Shape factors of strips: limits, scaling and crossovers

Scope and conventions

This page treats two layouts with steady heat flow in the plane normal to long parallel strips.

- Layout A: an isothermal strip of width W on a wide slab of thickness t, with an isothermal base.
- Layout B: two coplanar isothermal strips, each of width w, separated edge to edge by a gap s, on a half-space.

Premises: Fourier's law holds with a constant conductivity k_th, the strips are in ideal thermal contact, and the surface outside the strips is adiabatic. For a heat flow Q over a strip length L and a temperature difference ΔT, the shape factor S is defined by Q = k_th S ΔT. In layout B, Q passes from one strip to the other.

K(k) is the complete elliptic integral of the first kind with modulus k:

K(k) = ∫₀^(π/2) dθ / √(1 − k² sin²θ),  k′ = √(1 − k²).

Dimensional analysis

The heat equation is linear, so Q is proportional to k_th ΔT. S is then a length fixed by geometry, and S/L is a pure number that can depend on ratios of lengths alone:

layout A: S/L = F(W/t)
layout B: S/L = G(s/w)

Write P = Q/L. Then ΔT = P/(k_th F) in layout A. Shrinking W and t by the same factor at fixed P leaves ΔT unchanged. Shrinking them at fixed P/W lowers ΔT by that factor.

One rectangle gives both functions

The Schwarz-Christoffel integral

Ω(v) = ∫₀^v dv₁ / √((1 − v₁²)(1 − k²v₁²))

maps the upper half-plane onto a rectangle. The segment |v| < 1 becomes a side of length 2·K(k). The segments 1 < |v| < 1/k become the two adjacent sides, of length K(k′). The rest, |v| > 1/k, becomes the side opposite the first. A conformal map preserves Laplace's equation, both kinds of boundary and the total heat flow. In the rectangle the flux is uniform, so S/L is the length of an isothermal side divided by the distance between the two isothermal sides.

Layout A. Let z = x + iy, with y the depth and x measured from the strip's centre. Set u = πW/(4t), κ = tanh u and v = tanh(πz/(2t))/κ. The strip becomes |v| < 1 and the base |v| > 1/κ, so k = κ. With p = κ′ = sech u,

F = 2·K(p′)/K(p),  p = sech(πW/(4t)).

Layout B. Set v = 2z/s, with x measured from the middle of the gap. The strips become 1 < |v| < 1/p, so k = p and

G = K(p′)/(2·K(p)),  p = s/(s + 2w).

The two layouts use the same rectangle with isothermal and adiabatic sides exchanged. Hence F·G = 1 whenever tanh(πW/(4t)) = s/(s + 2w).

The expansion behind all four limits

For small k the standard series are

K(k) = (π/2)(1 + k²/4 + …)
K(k′) = (2/π) K(k) ln(4/k) − k²/4 − 21k⁴/128 − …

Dividing the second by the first gives

K(k′)/K(k) = (2/π)[ln(4/k) − k²/4 − 13k⁴/128 + O(k⁶)].  (E)

Layout A, wide strip (W ≫ t)

Here p is small and F = 2·K(p′)/K(p). Put e = exp(−2u), so that p = 2√e/(1 + e). The terms of (E) become

ln(4/p) = u + ln 2 + e − e²/2 + …
−p²/4 = −e + 2e² + …
−13p⁴/128 = −13e²/8 + …

The terms linear in e cancel and the quadratic ones add to −e²/8. Multiplying by 4/π,

F = W/t + (4/π) ln 2 − exp(−πW/t)/(2π) + …

The first term is one-dimensional conduction under the strip. The second is edge spreading: each edge acts as an added width of (2/π) t ln 2, which is 0.441 t.

Layout A, narrow strip (W ≪ t)

Now κ is small and F = 2·K(κ)/K(κ′), so (E) enters inverted:

F = π / [ln(4/κ) − κ²/4 + …].

With κ = u − u³/3 + …, ln(4/κ) = ln(4/u) + u²/3 + …, and the corrections add to u²/12:

F = π / [ln(16t/(πW)) + π²W²/(192t²) + …].

To leading order, doubling t/W adds (ln 2)/π to 1/F. The resistance therefore grows logarithmically with slab thickness.

Layout B, narrow gap (s ≪ w)

Here p is small. Since 4/p = (8w/s)(1 + s/(2w)), (E) gives

G = (1/π)[ln(8w/s) + s/(2w) + O(s²/w²)].

To leading order, halving the gap adds (ln 2)/π to G.

Layout B, wide gap (s ≫ w)

Now p′ is small, with p′² = 4w(s + w)/(s + 2w)² = (4w/s)(1 − 3w/s + …). Inverting (E),

G = π / (4[ln(4/p′) − p′²/4 + …]) = π / (2[ln(4s/w) + w/s + O(w²/s²)]).

In terms of the centre distance d = s + w, the bracket is ln(4d/w) + O(w²/d²): the first-order correction is absorbed. To leading order, doubling the gap adds (2/π) ln 2 to 1/G.

Where the crossovers lie

Layout A has three useful markers:

- The area term W/t equals the edge term (4/π) ln 2 at W/t = 0.883.
- The leading laws π/ln(16t/(πW)) and W/t + (4/π) ln 2 cross at W/t = 0.696. Each exceeds F there by 1.2 %.
- The rectangle is a square cut in half, F = 2, when p = p′. This requires sinh u = 1, or W/t = (4/π) asinh 1 = 1.12.

The crossing of the two leading laws in layout A shows in their relative excess over the exact F, plotted against W/t, the only parameter of F. The excess of the narrow-strip law grows with W/t and that of the wide-strip law falls. They meet at W/t = 0.696, where both are 1.2 %, so the narrow-strip law is the closer one to the left of this point and the wide-strip law to the right.

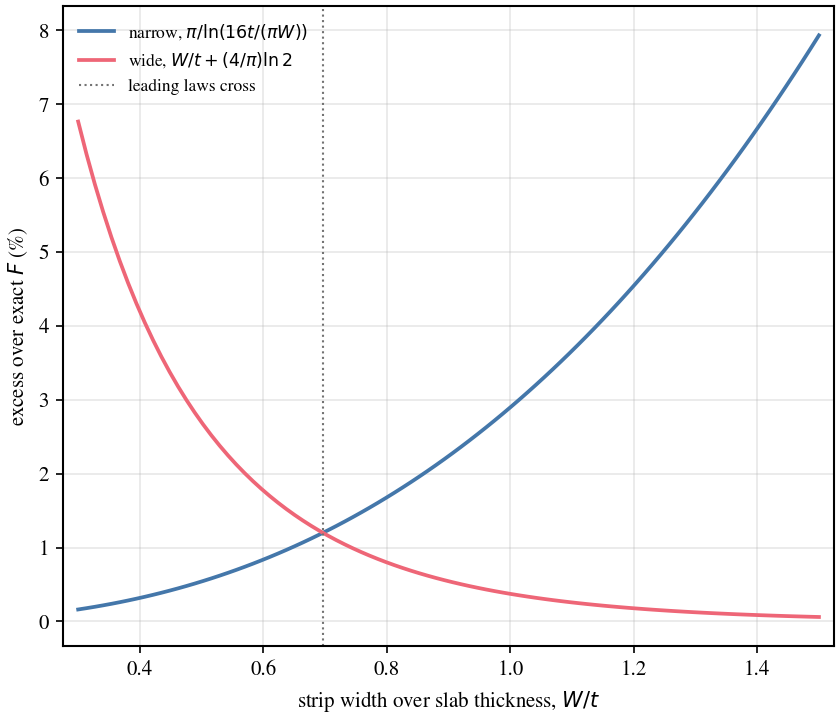

In layout B the condition p = p′ gives G = 1/2 at s/w = 2(1 + √2) = 4.83. The leading laws in s/w do not meet. Equality would require ln(8w/s) · ln(4s/w) = π²/2, which is 4.93. Both logarithms would have to be positive, and their sum is 5 ln 2, so their product is at most (5 ln 2)²/4 = 3.00, which is less than π²/2.

Numbers: aluminium line on SiO₂ over silicon

Model: the aluminium line is isothermal across its width, and the silicon surface under the oxide is isothermal. The oxide conductivity is assumed to be 1.4 W/(m K). Take t = 500 nm, W = 250 nm and P = 10 W/m. Then W/t = 1/2, and

F = 1.35
ΔT = P/(k_th F) = 5.31 K

Keeping the area term alone would give 14.3 K, larger by a factor of 2.69.

The table varies W at the same t and P. "Narrow" and "wide" are the two laws above, including their written corrections.

W/t | F | narrow | wide | ΔT (K)
1/10 | 0.799 | 0.799 | 0.866 | 8.94
1/2 | 1.35 | 1.35 | 1.35 | 5.31
1 | 1.88 | 1.87 | 1.88 | 3.81
5 | 5.88 | 2.41 | 5.88 | 1.21

At W/t = 1/2 and W/t = 1, the largest deviation of the two corrected laws from F is 0.25 %.

Numbers: two aluminium lines touching silicon

Let two lines contact the silicon through windows in the oxide, with the remaining silicon surface adiabatic and the silicon treated as a half-space. Its conductivity is 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated). For w = s = 2000 nm and the same P flowing from one line to the other,

G = 0.782
ΔT = P/(k_th G) = 0.0984 K

Raising the gap to s = 100w gives G = 0.262 and ΔT = 0.294 K. Widening the gap by this factor thus multiplies the temperature difference by 2.99.